Effective lifetime between parallel recombining faults

Result to be derived. Equal fault planes a distance a apart, each with total recombination velocity S, stand in a layer with diffusivity D and bulk lifetime τ. The slowest decay of excess electron–hole pairs has the rate

1/τ_eff = 1/τ + D k²,  k tan(ka/2) = S/(2D),  0 < ka < π.

The added rate D k² tends to S/a for weak and to π²D/a² for strong recombination at the planes.

1. Premises and conventions

• n(x,t) is the density of excess pairs above equilibrium. x runs along the normal of the planes, and n is uniform parallel to them.
• The planes lie at x_j = (j + 1/2)a, with j an integer. The region |x| < a/2 is one cell, with its midplane at x = 0.
• The pair flux in the +x direction is J = −D ∂n/∂x, with constant D > 0. There is no drift term.
• The bulk removes n/τ pairs per volume and time, with constant τ.
• A plane has zero thickness and stores no pairs. The density is continuous across it. It removes S n(x_j) pairs per area and time, with constant S > 0. S counts the pairs arriving from both sides together.
• The layer is replaced by a periodic one: n repeats after N cells, with N any positive integer. This removes the outer surfaces from the problem.

Notation: a prime means ∂/∂x; x_j− and x_j+ are the left and right limits at a plane; ∫ runs over the N cells, and Σ_j over the N planes in them.

Pair conservation between the planes gives

(1) ∂n/∂t = D n″ − n/τ.

Pair conservation at a plane says that flux in minus flux out equals the loss:

(2) J(x_j−) − J(x_j+) = S n(x_j), that is, D[n′(x_j+) − n′(x_j−)] = S n(x_j).

2. Splitting off the bulk loss

Set n(x,t) = exp(−t/τ) w(x,t). Then ∂n/∂t = exp(−t/τ)(∂w/∂t − w/τ). Inserted in (1), the terms with 1/τ cancel:

(3) ∂w/∂t = D w″ between the planes.

Condition (2) is linear and contains no time derivative, so w obeys it too. A decay of w at rate Γ is therefore a decay of n at rate 1/τ + Γ. It remains to find the smallest Γ.

3. A mode with the period of the planes

Try w = exp(−Γt) φ(x). Equation (3) becomes −D φ″ = Γ φ. A solution even about the midplane is

(4) φ(x) = cos(kx) for |x| ≤ a/2, repeated with period a, with Γ = D k² and k > 0.

Continuity at the planes holds because cos(ka/2) = cos(−ka/2).

Slopes at the plane x = a/2:
• left side: φ′ = −k sin(ka/2);
• right side, which by periodicity is the left end of a cell: φ′ = −k sin(−ka/2) = +k sin(ka/2).

Condition (2) then reads

2Dk sin(ka/2) = S cos(ka/2).

The cosine cannot vanish here: the sine would then be ±1 and the left side would not be zero. Division by 2D cos(ka/2) gives

(5) k tan(ka/2) = S/(2D).

The factor 2 comes from the two sides of the plane. Each side delivers half of the recombining pairs, so each half-space sees the velocity S/2.

4. One root with 0 < ka < π

Define the pure numbers

y = ka/2,  s = Sa/(4D).

With k = 2y/a, equation (5) becomes

(6) y tan y = s.

On 0 < y < π/2 the left side has the derivative tan y + y/cos²y > 0. It rises from 0 without bound. Hence there is one root in this interval for each s > 0. Call it y₀, and let φ and Γ₀ belong to it:

(7) Γ₀ = D k² = 4D y₀²/a².

For this root φ is positive everywhere: it falls from 1 at a midplane to cos y₀ > 0 at a plane.

5. No disturbance decays more slowly

The mode in (4) was guessed, so its rank must be proved. Multiply (3) by 2w and integrate over the N cells. Integration by parts within each cell leaves end terms at the planes. Plane j receives 2D w w′(x_j−) from its left and −2D w w′(x_j+) from its right. By (2) their sum is −2S w(x_j)². Thus

(8) d/dt ∫ w² dx = −2Q,  Q = D ∫ w′² dx + S Σ_j w(x_j)².

Since φ > 0, one may write w = φu with u continuous. The product rule gives

w′² = φ²u′² + 2φφ′uu′ + φ′²u² = φ²u′² + φ′(φu²)′.

Integrate the last term by parts, again cell by cell:

D ∫ φ′(φu²)′ dx = −S Σ_j φ(x_j)²u(x_j)² − D ∫ φ″φu² dx.

The plane sum follows from (2) applied to φ. In the last integral −Dφ″ = Γ₀φ. The plane sum cancels the one in Q, and what remains is

(9) Q = D ∫ φ²u′² dx + Γ₀ ∫ w² dx ≥ Γ₀ ∫ w² dx.

From (8) and (9), d/dt ∫w² dx ≤ −2Γ₀ ∫w² dx, and therefore

∫ w(x,t)² dx ≤ exp(−2Γ₀t) ∫ w(x,0)² dx.

The amplitude of w, measured by the root of this integral, falls at least as fast as exp(−Γ₀t). The mode φ attains this bound. Equality in (9) requires u′ = 0 in every cell; u is continuous, so w is then a multiple of φ. The slowest mode is unique up to a factor, and its rate does not depend on N.

6. The pair number shows this rate

Let the initial excess be nonnegative and not identically zero. It stays nonnegative. To see this, take the negative part v = max(−w, 0). Multiplying (3) by −2v and integrating as in (8) gives

d/dt ∫ v² dx = −2[D ∫ v′² dx + S Σ_j v(x_j)²] ≤ 0.

The integral starts at zero and cannot be negative, so it stays zero.

Now weight the density with φ:

d/dt ∫ φw dx = D ∫ φw″ dx = D ∫ φ″w dx = −Γ₀ ∫ φw dx.

In the second step two integrations by parts produce, at each plane, the terms −φ(x_j)S w(x_j) and +w(x_j)S φ(x_j), which cancel. Hence M(t) = ∫φw dx equals M(0) exp(−Γ₀t).

Let W(t) = ∫w dx, the pair number per area with the bulk factor removed. Because cos y₀ ≤ φ ≤ 1, one has cos y₀ · W ≤ M ≤ W at every time. Using this at time t and at time 0 gives

(10) cos y₀ · exp(−Γ₀t) ≤ W(t)/W(0) ≤ exp(−Γ₀t)/cos y₀.

The bounds differ by a factor independent of time. So −(1/t) ln[W(t)/W(0)] tends to Γ₀ for t → ∞. With the bulk factor restored, the long-time decay rate of the pair number is

(11) 1/τ_eff = 1/τ + D k², with k from (5) and 0 < ka < π.

This is the stated result. It holds under the premises of section 1.

Balance check. In the slowest mode, the loss at one plane divided by the pairs in one cell must equal the added rate. The cell holds ∫cos(kx)dx = (2/k) sin(ka/2), so the ratio is

S cos(ka/2) / [(2/k) sin(ka/2)] = Sk / [2 tan(ka/2)] = D k²,

where the last step uses (5).

7. Limits and bounds

Weak recombination, s → 0 at fixed D and a. From (6) and (7),

Γ₀/(S/a) = y₀²/s = y₀/tan y₀.

As s → 0, y₀ → 0 and the ratio tends to 1. Hence Γ₀ → S/a in the sense of this ratio. The density at a plane, cos y₀ times that at a midplane, approaches the midplane value: the cell empties almost uniformly, and capture sets the rate.

Strong recombination, s → ∞ at fixed D and a. Then y₀ → π/2, so ka → π and Γ₀ → π²D/a². The density at the planes tends to zero relative to the midplane, and diffusion to the planes sets the rate.

Both limits are upper bounds. For 0 < y₀ < π/2, tan y₀ > y₀ gives Γ₀ < S/a, and y₀ < π/2 gives Γ₀ < π²D/a².

A closer bracket follows from the fault time T = 1/Γ₀ = a²/(4D y₀²). Define

f(y) = (1 − y cot y)/y².

By (6), cot y₀ = y₀/s, so f(y₀) = 1/y₀² − 1/s. Multiplication by a²/(4D) gives

(12) T = a/S + [a²/(4D)] f(y₀).

The partial-fraction series of the cotangent, y cot y = 1 − 2 Σ y²/(m²π² − y²) with m = 1, 2, 3, …, turns f into

f(y) = Σ 2/(m²π² − y²).

Every term rises with y on 0 < y < π/2, so f rises. Its end values are
• y → 0: f → (2/π²) Σ 1/m² = (2/π²)(π²/6) = 1/3;
• y → π/2: cot y → 0, so f → 4/π².

Therefore

(13) a/S + a²/(12D) < T < a/S + a²/(π²D).

T is the sum of a capture time a/S and a diffusion time between a²/(12D) and a²/(π²D). The two bounds share the term a/S, so their ratio is below 12/π² = 1.216 for every S, D and a.

Spacing. At fixed S and D, raising a at fixed k raises the left side of (5) while the right side stays. Since that side also rises with k, k must fall. Planes set closer together thus raise Γ₀ and shorten τ_eff.

8. Uniform initial density

Let n(x,0) = n₀ everywhere. The starting density is even about each midplane and has period a. The equations preserve both symmetries, and (8) makes the solution unique: the difference of two solutions with the same start has ∫w² = 0 initially and hence later. One half-cell suffices, with w′(0) = 0 and −D w′(a/2) = (S/2) w(a/2).

This is a regular Sturm–Liouville problem, so its modes are orthogonal and complete. They are cos(2y_m x/a) with y_m tan y_m = s. For m = 0, 1, 2, … there is one root in each interval mπ < y_m < mπ + π/2; in the intervals between, the tangent is negative.

The cell integrals needed are

∫ cos(2yx/a) dx = a sin y/y,
∫ cos²(2yx/a) dx = a(2y + sin 2y)/(4y).

A mode's share of the initial pairs is the square of the first integral divided by a times the second:

(14) P_m = 4 sin²y_m / [y_m(2y_m + sin 2y_m)],  Σ P_m = 1.

The sum is Parseval's relation for the constant function. All P_m are positive, and for m ≥ 1 y_m > π gives rates above 4π²D/a². Hence

(15) P₀ exp(−Γ₀t) < W(t)/W(0) < P₀ exp(−Γ₀t) + (1 − P₀) exp(−4π²Dt/a²) for t > 0.

9. Numerical illustration: layer with faults 20 µm apart

The layer is treated as a model. The spacing a = 20 µm is given. Three parameters are assumed: D = 4 cm²/s, S = 10000 cm/s per plane, and τ = 1000 ns. The results are those of the model.

Step 1, dimensionless strength: s = Sa/(4D) = 1.25.

Step 2, root of y tan y = s below π/2: y₀ = 0.9308. Hence ka = 2y₀ = 1.862, and k = 931 cm⁻¹.

Step 3, added rate: Γ₀ = D k² = 3.47 × 10⁶ s⁻¹. The two limiting formulas give
• S/a = 5.00 × 10⁶ s⁻¹;
• π²D/a² = 9.87 × 10⁶ s⁻¹.
Both lie above Γ₀, as section 7 requires.

How does the added rate pass from one limit to the other as the planes recombine more strongly? The plot shows Γ₀ against S, together with both limiting formulas, at fixed a = 20 µm and D = 4 cm²/s. Γ₀ follows S/a at small S, bends away below both limits around their crossing at S = π²D/a = 1.97 × 10⁴ cm/s, and then levels off towards π²D/a².

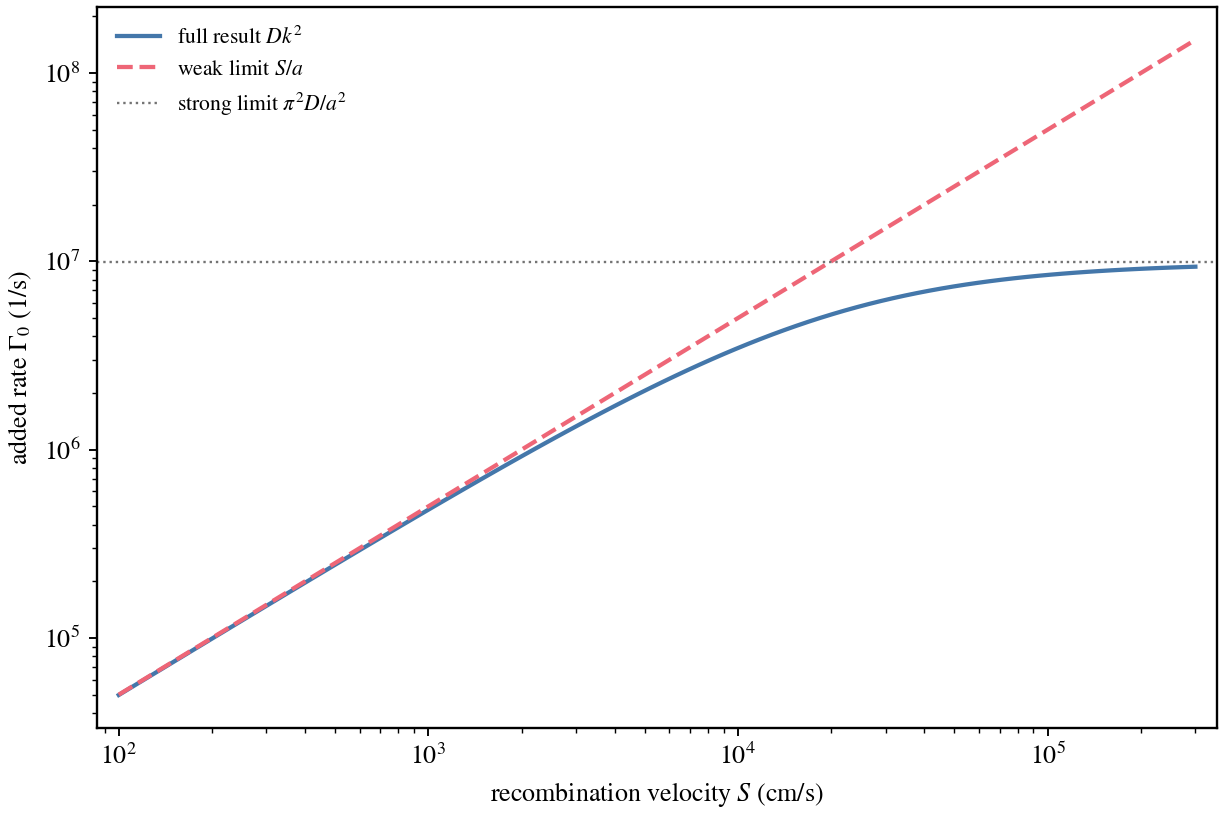

Step 4, bracket (13): T = 1/Γ₀ = 289 ns lies between 283 ns and 301 ns.

Step 5, effective lifetime: the bulk rate is 1/τ = 1.00 × 10⁶ s⁻¹. The sum of the rates is 4.47 × 10⁶ s⁻¹, so

τ_eff = 224 ns.

Step 6, profile and share: in the slowest mode the density at a plane is 0.597 times that at a midplane. After a uniform start this mode holds the share P₀ = 0.981 of the pairs. At t = τ_eff, (15) limits all other modes together to 6.2 × 10⁻⁶ times the content of the slowest one.

In this model the faults reduce the lifetime from 1000 ns to 224 ns.